# How one adjustable radius finds a bound electron

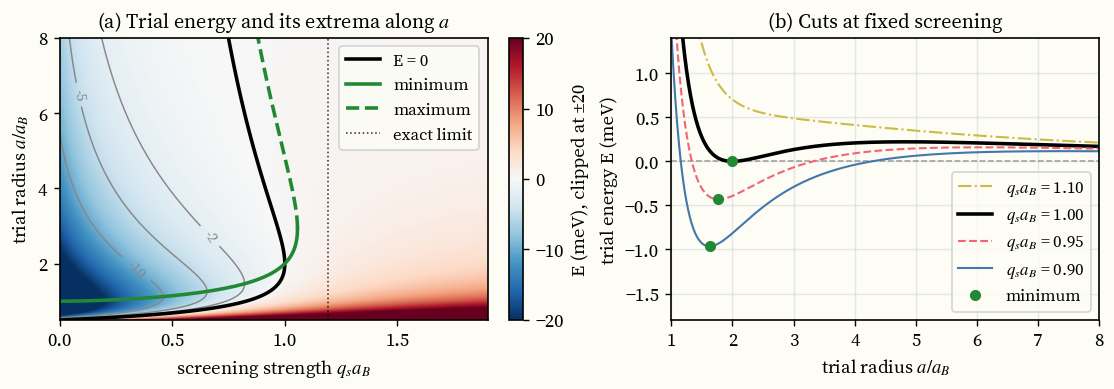

An electron in a semiconductor is attracted to a donor ion, while mobile charges screen the attraction. Does it stay bound? The variational method guesses a wave function, here $e^{-r/a}$, computes its average energy $E$, and adjusts the radius $a$ to make $E$ as low as possible. No guess can fall below the true ground-state energy.

## Two terms, one pocket

Measure $a$ in units of $a_B$, the radius of the unscreened donor state, and let $s=q_sa_B$, where $1/q_s$ is the distance over which screening cuts off the attraction. For an electron with the same mass in all directions,

$$E = 30.17\ \text{meV}\left[\frac{1}{a^2}-\frac{2}{a}\cdot\frac{4}{(2+sa)^2}\right].$$

The first term is kinetic energy: squeezing a wave raises its momentum. It wins at small $a$, hence the red strip along the bottom of (a).

The second term is attraction. Without screening it fades only as $1/a$, so it beats the kinetic term in large clouds. With screening, only the part of the cloud near the ion feels the pull, and that share shrinks as $1/a^3$. Kinetic energy therefore wins at large $a$ too. Attraction can win only in between. Where it does, as on the blue and pink curves in (b), $E$ dips below zero, then climbs over a low hump before sinking back towards zero.

Stronger screening lifts the dip. Find the radius where the thick black curve in (b) touches zero and put it into $30.17/a^2$: the kinetic cost is about 7.5 meV, and the attraction cancels it exactly. In (a), this is where the solid green line crosses the black one.

## What the search settings do

**Starting radius.** A computer that only steps downhill can miss the dip. At $s=0.95$, start it at $a=8$: it slides outward towards $E=0$, the energy of a free electron at rest, and never finds the bound state. The dashed green line in (a) marks the hilltop, so its height at $s=0.95$ tells you how far out a successful search may start.

**Stopping rule.** Follow the solid green line to the right of the black curve. A dip still exists there, but its energy is positive. A search that stops at any minimum would report a "bound state" costlier than letting the electron go. The result must also be compared with zero.

**Shape of the guess.** The yellow curve in (b) has no dip and stays above zero. Yet its screening strength lies to the left of the dotted line in (a), where the exact solution still binds. A negative trial energy proves binding; a positive one proves nothing. Near the limit, the true wave peaks sharply at the ion but has a faint tail, so long that the electron is mostly found out there. A single exponential can't match both peak and tail. Changing $a$ only stretches the guess; closing the gap to the dotted line takes a more flexible shape.

Time and hardware: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
